# Counting beat nodes in a Rashba electron gas

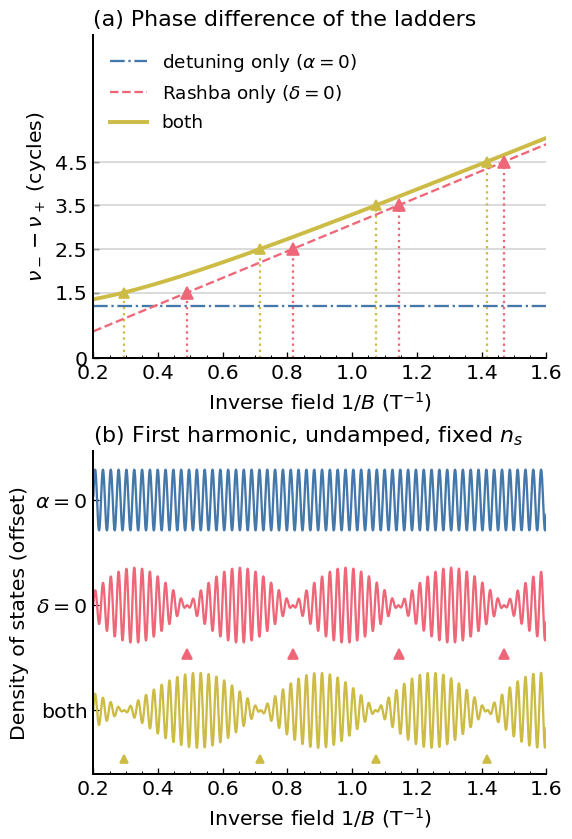

The curves come from the exact Landau levels of a model two-dimensional electron gas. Its levels form two ladders, whose oscillations have phases $\nu_\pm$ in cycles. Rashba coupling $\alpha$ mixes the two states of each level pair; the detuning $\delta$ (cyclotron minus Zeeman energy) separates them. Two of the traces switch off one of these terms. Triangles mark beat nodes.

## Exercise

1. Why does the blue trace have no beats, although its ladders are out of phase?
2. Find the beat frequency $\Delta f$ of the pink trace.
3. Use the crossing of the blue and pink lines in (a) to find how the two contributions combine. Test your rule at the right edge.
4. Continue both beating traces to fields above 5 T. How many further nodes does each have?

## Solution

**1.** Two equal cosines add up to a fast oscillation with envelope $|\cos\pi d|$, where $d=\nu_--\nu_+$. The blue $d$ is constant, so the envelope is too. A node needs $d$ to pass through a half-integer.

**2.** Between the outer pink triangles $d$ grows by 3 cycles. Dividing 3 by their horizontal distance gives $\Delta f\approx3.1$ T.

**3.** At the crossing both contributions are about 1.2. A plain sum would put the yellow curve at 2.4; it runs near 1.7, which is $\sqrt2\times1.2$. This suggests

$$d=\sqrt{(\Delta f/B)^2+\eta^2},$$

with $\eta$ the height of the blue line. At the right edge, $\sqrt{4.9^2+1.2^2}\approx5.0$, as drawn. The reason is that detuning is the diagonal part and Rashba coupling the off-diagonal part of a $2\times2$ problem, so their splittings add in quadrature.

**4.** Pink has one more node, $d=\tfrac12$, at $1/B\approx0.5/3.1\approx0.16$ T$^{-1}$, or about 6 T. Yellow has none: by the formula, $d$ never falls below $\eta$, which already exceeds $\tfrac12$. Its leftmost triangle is therefore the first node there is, yet its index is $\tfrac32$. Node indices in a beating pattern cannot be assigned by counting from the high-field end unless $\eta$ is known.